# Vacancy-cluster law for leakage through a nearly complete inhibitor layer

## Statement

An inhibitor layer covers a surface of site density $n_\mathrm{s}$. Each site fills independently at the rate $k$, starting from an empty surface at $t=0$. A precursor gets through wherever $m$ sites forming an allowed cluster are all vacant, and there are $c$ such clusters per site. Then the following hold.

**(a) Vacancy.** A site is vacant at time $t$ with probability
$$v(t)=e^{-kt}.$$

**(b) Vacant clusters.** The expected number of fully vacant clusters per area is, at every $t$,
$$n_\mathrm{p}(t)=c\,n_\mathrm{s}\,e^{-mkt}.$$

**(c) Leaks.** Vacant clusters that share sites merge into one leak. The expected leak density $n_\mathrm{L}$ obeys
$$c\,n_\mathrm{s}v^m\,(1-Bv)\;\le\; n_\mathrm{L}\;\le\; c\,n_\mathrm{s}v^m,\qquad B=\frac{m(cm-1)}{2}.$$
Hence $n_\mathrm{L}/(c\,n_\mathrm{s}e^{-mkt})\to1$ as $v\to0$.

**(d) Exposure time.** For a target density $n_\mathrm{d}<c\,n_\mathrm{s}$, define
$$t_\mathrm{d}=\frac{1}{mk}\ln\frac{c\,n_\mathrm{s}}{n_\mathrm{d}}.$$
Then $n_\mathrm{L}\le n_\mathrm{d}$ for all $t\ge t_\mathrm{d}$, and in the limit of small vacancy no exposure shorter by a fixed time suffices.

**(e) Single-site precursor.** For $m=1$ one has $c=1$ and $B=0$. The two bounds in (c) coincide, so that
$$n_\mathrm{L}=n_\mathrm{s}e^{-kt},\qquad t_\mathrm{d}=\frac1k\ln\frac{n_\mathrm{s}}{n_\mathrm{d}}$$
hold without a small-vacancy condition.

## Premises and conventions

1. **Sites.** A patch of area $A$ carries $N$ equivalent sites, with $n_\mathrm{s}=N/A$. The patch is closed periodically, so that it has no edge.
2. **Filling.** All sites are vacant at $t=0$. A vacant site fills during a short interval $dt$ with probability $k\,dt$, whatever the state of the other sites. The rate $k$ is constant, and a filled site stays filled. The time $t$ counts inhibitor exposure.
3. **Entry.** An allowed cluster, called a *placement* below, is a particular set of $m$ sites. The precursor can enter there if and only if all $m$ sites are vacant. Different positions and orientations count as different placements if they are different sets of sites. The patch has $cN$ placements, and each site belongs to the same number $q\ge1$ of them.
4. **Leaks.** Two vacant placements are linked if they share at least one site. A leak is a maximal group of vacant placements connected through such links.
5. **Densities.** The densities $n_\mathrm{p}$ and $n_\mathrm{L}$ are expected numbers divided by $A$.

The number $c$ follows from $q$ by double counting. Counting the pairs (placement, site in it) by placements gives $cNm$; counting them by sites gives $Nq$. Therefore
$$q=cm,\qquad c=\frac{q}{m}.$$

| Lattice and cluster | $m$ | $q$ | $c$ | $B$ |
|---|---|---|---|---|
| any lattice, single site | 1 | 1 | 1 | 0 |
| chain, neighbour pair | 2 | 2 | 1 | 1 |
| square lattice, neighbour pair | 2 | 4 | 2 | 3 |
| square lattice, 2 × 2 block | 4 | 4 | 1 | 6 |
| triangular lattice, triangle of mutual neighbours | 3 | 6 | 2 | 15/2 |

The entries for $q$ are direct counts. A site forms one pair with each of its neighbours, it can be any of the four corners of a block, and six elementary triangles meet at a site of the triangular lattice.

## Proof

### Step 1: vacancy of one site

A site is vacant at $t+dt$ if it was vacant at $t$ and did not fill in between. By premise 2,
$$v(t+dt)=v(t)\,(1-k\,dt)+o(dt).$$
Subtracting $v(t)$, dividing by $dt$ and letting $dt\to0$ gives
$$\frac{dv}{dt}=-kv,\qquad v(0)=1,$$
with the solution $v=e^{-kt}$. This is (a).

### Step 2: expected number of vacant placements

Give each placement $S$ an indicator $X_S$, equal to 1 if all its sites are vacant and 0 otherwise. The $m$ sites of $S$ are distinct and fill independently, so the probabilities multiply:
$$\langle X_S\rangle=v^m=e^{-mkt}.$$
The number of vacant placements is $P=\sum_S X_S$. The expectation of a sum is the sum of the expectations, even when placements overlap and their indicators are correlated. With $cN$ terms,
$$\langle P\rangle=cN\,e^{-mkt}.$$
Division by $A$ gives (b). No expansion in $v$ has been used.

### Step 3: leaks compared with vacant placements

Regard the $P$ vacant placements as points and join every linked pair by a line. Let $E$ be the number of lines and $L$ the number of connected groups, which are the leaks.

Every group contains at least one point, so $L\le P$. For the other direction, start with the $P$ points and no lines, which makes $P$ groups. Adding one line either joins two groups into one or leaves the number of groups unchanged. After $E$ lines at least $P-E$ groups remain. Thus, for every configuration,
$$P-E\le L\le P,$$
and the same holds for the expectations:
$$\langle P\rangle-\langle E\rangle\le\langle L\rangle\le\langle P\rangle.$$

### Step 4: expected number of links

Fix a placement $S$. Each of its $m$ sites belongs to $q-1=cm-1$ other placements. At most $m(cm-1)$ other placements therefore share a site with $S$; a placement sharing several sites is counted several times in this number, which makes it an upper bound. Summing over the $cN$ placements counts each pair twice, so the number of overlapping pairs in the patch is at most
$$\frac{cN\,m(cm-1)}{2}=cN B.$$

Such a pair contributes to $E$ if both placements are vacant. Two different sets of $m$ sites together contain at least $m+1$ sites. The probability that all of them are vacant is at most $v^{m+1}$, because $v\le1$. Hence
$$\langle E\rangle\le cN B\,v^{m+1}.$$

Inserting this and $\langle P\rangle=cNv^m$ into the result of step 3 and dividing by $A$ yields
$$c\,n_\mathrm{s}v^m(1-Bv)\le n_\mathrm{L}\le c\,n_\mathrm{s}v^m.$$
Division by $c\,n_\mathrm{s}v^m$ encloses the ratio $n_\mathrm{L}/(c\,n_\mathrm{s}v^m)$ between $1-Bv$ and 1, so it tends to 1 as $v\to0$. This proves (c).

### Step 5: exposure time

Set the upper bound equal to the target, $c\,n_\mathrm{s}e^{-mkt}=n_\mathrm{d}$. Taking the logarithm gives
$$mkt=\ln\frac{c\,n_\mathrm{s}}{n_\mathrm{d}},$$
whose solution is $t_\mathrm{d}$. It is positive because $n_\mathrm{d}<c\,n_\mathrm{s}$. The upper bound decreases with time, so $n_\mathrm{L}\le n_\mathrm{d}$ for all $t\ge t_\mathrm{d}$.

The vacancy at $t_\mathrm{d}$ is
$$v_\mathrm{d}=e^{-kt_\mathrm{d}}=\left(\frac{n_\mathrm{d}}{c\,n_\mathrm{s}}\right)^{1/m}.$$
Now stop earlier by a fixed time $\tau>0$, at $t=t_\mathrm{d}-\tau$. The vacancy is then $v_\mathrm{d}e^{k\tau}$, and the lower bound in (c) reads
$$n_\mathrm{L}\ge n_\mathrm{d}\,e^{mk\tau}\left(1-Bv_\mathrm{d}e^{k\tau}\right).$$
As $v_\mathrm{d}\to0$ at fixed $\tau$, the right-hand side divided by $n_\mathrm{d}$ tends to $e^{mk\tau}>1$. The shortened exposure therefore misses the target once $v_\mathrm{d}$ is small enough. This proves (d).

### Step 6: single-site precursor

For $m=1$ each placement is one site, and each site is one placement. Hence $q=c=1$ and $B=0$. Both bounds in (c) equal $n_\mathrm{s}v$, which proves (e). Each vacancy is one leak, even when neighbouring sites are vacant, because different single-site placements share no site. $\blacksquare$

## A solvable case with merging leaks

The neighbour pair on a long chain shows how the bounds work. A run of exactly $l$ vacant sites is enclosed by two filled sites. The expected number of such runs per site is $(1-v)^2v^l$. A run with $l\ge2$ contains $l-1$ vacant pairs, each linked to the next, and so forms one leak. The number of leaks per site is
$$\frac{n_\mathrm{L}}{n_\mathrm{s}}=\sum_{l=2}^{\infty}(1-v)^2v^l=v^2(1-v).$$
With $m=2$, $c=1$ and $B=1$, this equals the lower bound in (c), so the constant $B$ cannot be reduced for this cluster.

The formula also shows why the target must be applied to late times. The leak density $v^2(1-v)$ vanishes at $v=1$, where the surface is bare and all vacant pairs have merged into one group. A small number of leaks indicates a closed layer when $v$ is small, which is the regime reached from $t_\mathrm{d}$ onward as $n_\mathrm{d}/(c\,n_\mathrm{s})\to0$.

A second measure of leakage is the largest number $M$ of precursors that fit at the same time without sharing sites. Choosing one vacant placement from each leak gives $M\ge L$, and $M\le P$ by definition. The bounds in (c) therefore hold for $\langle M\rangle/A$ as well. On the chain, a run of $2j$ or $2j+1$ vacant sites takes $j$ precursors, and
$$\frac{\langle M\rangle}{N}=(1-v)^2\sum_{j=1}^{\infty}j\left(v^{2j}+v^{2j+1}\right)=\frac{v^2}{1+v}.$$
This lies between $v^2(1-v)$ and $v^2$, since $(1-v)(1+v)=1-v^2\le1$.

How soon does the number of leaks on the chain follow the exponential law for vacant pairs? The plot shows both numbers per site, together with the largest number of precursors that fit, against $kt$ for $m=2$, $c=1$ and $v=e^{-kt}$. The leaks first become more numerous, pass through a maximum and then approach the straight line of the vacant pairs from below, reaching 95 % of it at $kt=3$.

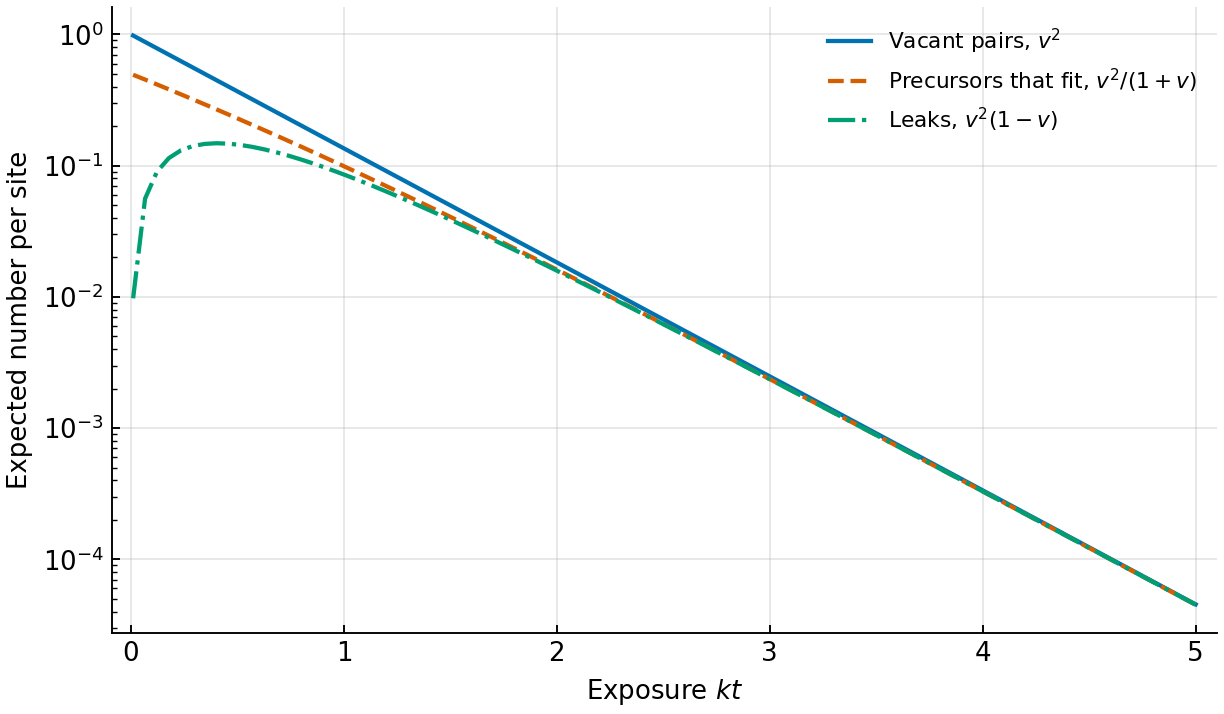

## Consequences

**Time per decade.** From (b), $d\ln n_\mathrm{p}/dt=-mk$. Lowering the density of vacant clusters by a factor of 10 takes the additional exposure
$$\Delta t_{10}=\frac{\ln 10}{mk}.$$
A precursor that needs more vacancies is shut out at a proportionally higher logarithmic rate.

**Effect of the cluster count.** Replacing $c$ by $rc$ changes $t_\mathrm{d}$ by $\ln r/(mk)$. The count enters logarithmically, whereas $k$ and $m$ enter as divisors.

**Repeated dosing.** Suppose an exposure starts with each site vacant independently with probability $v_0>v_\mathrm{d}$. Step 1 then gives $v=v_0e^{-kt}$, and the vacancy $v_\mathrm{d}$ is reached after
$$t=\frac1k\ln\frac{v_0}{v_\mathrm{d}}=t_\mathrm{d}-\frac1k\ln\frac1{v_0}.$$
The time saved relative to an empty surface depends on $v_0$ and $k$ but not on $m$.

**Unreactive sites.** Let each site, independently, be unable to bind the inhibitor with probability $f$, while still admitting the precursor. The vacancy becomes
$$v(t)=f+(1-f)e^{-kt}.$$
Steps 2 to 4 use the independence of the sites and the value of $v$, so (c) keeps its form with this $v$. The vacancy now decreases towards $f$, and $v_\mathrm{d}$ is reached at a finite time if and only if $f<v_\mathrm{d}$. Solving $v(t)=v_\mathrm{d}$ gives
$$t=\frac1k\ln\frac{1-f}{v_\mathrm{d}-f}.$$
For $f\ge v_\mathrm{d}$, longer exposure does not bring the density of vacant clusters down to the target.

**Leak-free pads for $m=1$.** A pad with $N_\mathrm{a}$ sites has no leak if every site is filled. By independence the probability is
$$p_0=(1-v)^{N_\mathrm{a}},\qquad 1-N_\mathrm{a}v\le p_0\le e^{-N_\mathrm{a}v}.$$
The lower bound is Bernoulli's inequality for $0\le v\le1$ and integer $N_\mathrm{a}\ge1$; the upper bound follows from $1-v\le e^{-v}$. A target density thus becomes a yield condition through the expected number of leaks per pad, $N_\mathrm{a}v$.

## Numerical illustration: small precursor on silylated SiO₂

The model surface is SiO₂ with silanol positions that can each take one silyl group. A filled site is a silylated position, and a vacancy is a position whose silanol is still unreacted. The precursor is taken to be small enough to react at a single vacancy, so $m=1$, $c=1$ and result (e) applies.

The assumed density of positions is $n_\mathrm{s}=$ 2 × 10¹⁴ cm⁻², and the assumed filling rate under steady exposure to the silylating agent is $k=$ 0.05 s⁻¹. The target is $n_\mathrm{d}=$ 10⁹ leaks per cm². All positions are first taken to be reactive.

The required vacancy is
$$v_\mathrm{d}=\frac{n_\mathrm{d}}{n_\mathrm{s}},$$
which is 5.00 × 10⁻⁶, or one unreacted position in 2.00 × 10⁵. The dimensionless exposure is $kt_\mathrm{d}=\ln(n_\mathrm{s}/n_\mathrm{d})=$ 12.2, and the exposure time is
$$t_\mathrm{d}=\frac1k\ln\frac{n_\mathrm{s}}{n_\mathrm{d}},$$
which is **244 s**. Each further decade in leak density costs 46.1 s.

A square pad with a side of 100 nm contains $N_\mathrm{a}=$ 20000 positions. At $t_\mathrm{d}$ it has on average 0.100 leaks, and it is free of leaks with probability $p_0=$ 0.905. If some positions were unreactive, their fraction would have to stay below 5.00 × 10⁻⁶ for this target to be reached at a finite time. These values describe the model surface with the assumed $n_\mathrm{s}$ and $k$.